**Time-constant error of a uniform RC ladder**

A slab with total thermal resistance R and total heat capacity C conducts heat in one dimension with constant properties. Its upper face is heated and its lower face is isothermal. Temperatures T are measured from the lower face, and the time constants are those of free decay with the heating off.

**Dimensional analysis**

R (K/W) and C (J/K) form one time, RC. For mode n of a ladder with N cells, therefore, τₙ = RC f(n, N). At fixed n and N, τₙ is proportional to R and to C over their whole range, and the relative error depends on n and N alone.

**The two spectra**

With depth ξ in units of the thickness, the slab obeys RC ∂T/∂t = ∂²T/∂ξ², with ∂T/∂ξ = 0 at ξ = 0 and T = 0 at ξ = 1. The modes cos((2n−1)πξ/2) give

τₙ(slab) = 4RC/((2n−1)²π²), n = 1, 2, …

The ladder has resistors R/N, capacitance C/(2N) at the heated node 0 and C/N at nodes 1 to N−1. Node N is held at T = 0. In free decay

(RC/N²) dTⱼ/dt = Tⱼ₋₁ − 2Tⱼ + Tⱼ₊₁, 1 ≤ j ≤ N−1,
(RC/N²) dT₀/dt = 2(T₁ − T₀).

Tⱼ ∝ cos(jθ) satisfies both with decay rate (4N²/RC) sin²(θ/2). The condition cos(Nθ) = 0 gives θ = (2n−1)π/(2N), so

τₙ = RC/(4N² sin²xₙ), xₙ = (2n−1)π/(4N), n = 1, …, N.

The ratio to the slab value is

rₙ = (xₙ/sin xₙ)².

Since sin x < x, every ladder time constant is too long. Since tan x > x for 0 < x < π/2, rₙ increases with xₙ: the error grows with n and falls with N.

**Limits**

Large N, fixed n: xₙ → 0 and rₙ = 1 + xₙ²/3 + xₙ⁴/15 + … The slowest mode has the leading relative error π²/(48N²).

Smallest N: one cell gives τ₁ = RC/2 and r₁ = π²/8, an error of 23.4%.

Fastest mode, n = N: here x = π/2 − π/(4N), so for large N

τ_N = (RC/4N²)[1 + π²/(16N²) + …],
r_N = (π²/4)[1 − 1/N + …].

Its relative error tends to π²/4 − 1, or 147%, so refinement does not remove it.

**Crossovers**

The slab law 4RC/((2n−1)²π²) meets the floor RC/(4N²) at xₙ = 1, that is, at 2n−1 = 4N/π. The error there is 1/sin²1 − 1, or 41.2%. For a tolerance ε on the slowest mode, the leading term gives N ≈ π/(4√(3ε)).

The time constants of a ladder with N = 5 are compared with the slab law and the floor RC/(4N²), all in units of RC and plotted against 2n−1. The slow modes lie close to the slab law, while the fast ones level off just above the floor. The two limiting lines cross at 2n−1 = 6.37, between the third and fourth modes.

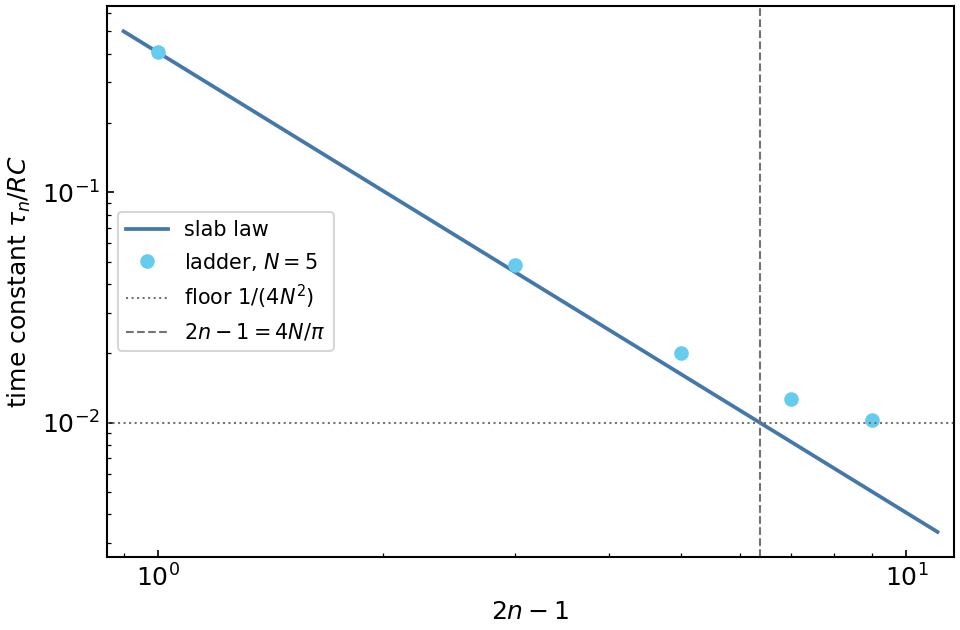

**A metal baseplate with five cells**

Take a model metal plate of thickness d = 3 mm, with assumed conductivity k = 400 W/(m K) and assumed volumetric heat capacity c = 3.5 × 10⁶ J/(m³ K). The area cancels in RC = d²c/k = 78.8 ms. For N = 5:

n = 1: ladder 32.2 ms, slab 31.9 ms, error 0.827%
n = 2: ladder 3.82 ms, slab 3.55 ms, error 7.74%
n = 3: ladder 1.57 ms, slab 1.28 ms, error 23.4%
n = 4: ladder 0.992 ms, slab 0.651 ms, error 52.3%
n = 5: ladder 0.807 ms, slab 0.394 ms, error 105%

The leading term gives 0.822% for n = 1. The crossover at 2n−1 = 6.37 lies between the third and fourth modes. For ε = 1% the estimate is N ≈ 4.53; five cells meet this tolerance on the slowest mode and four do not.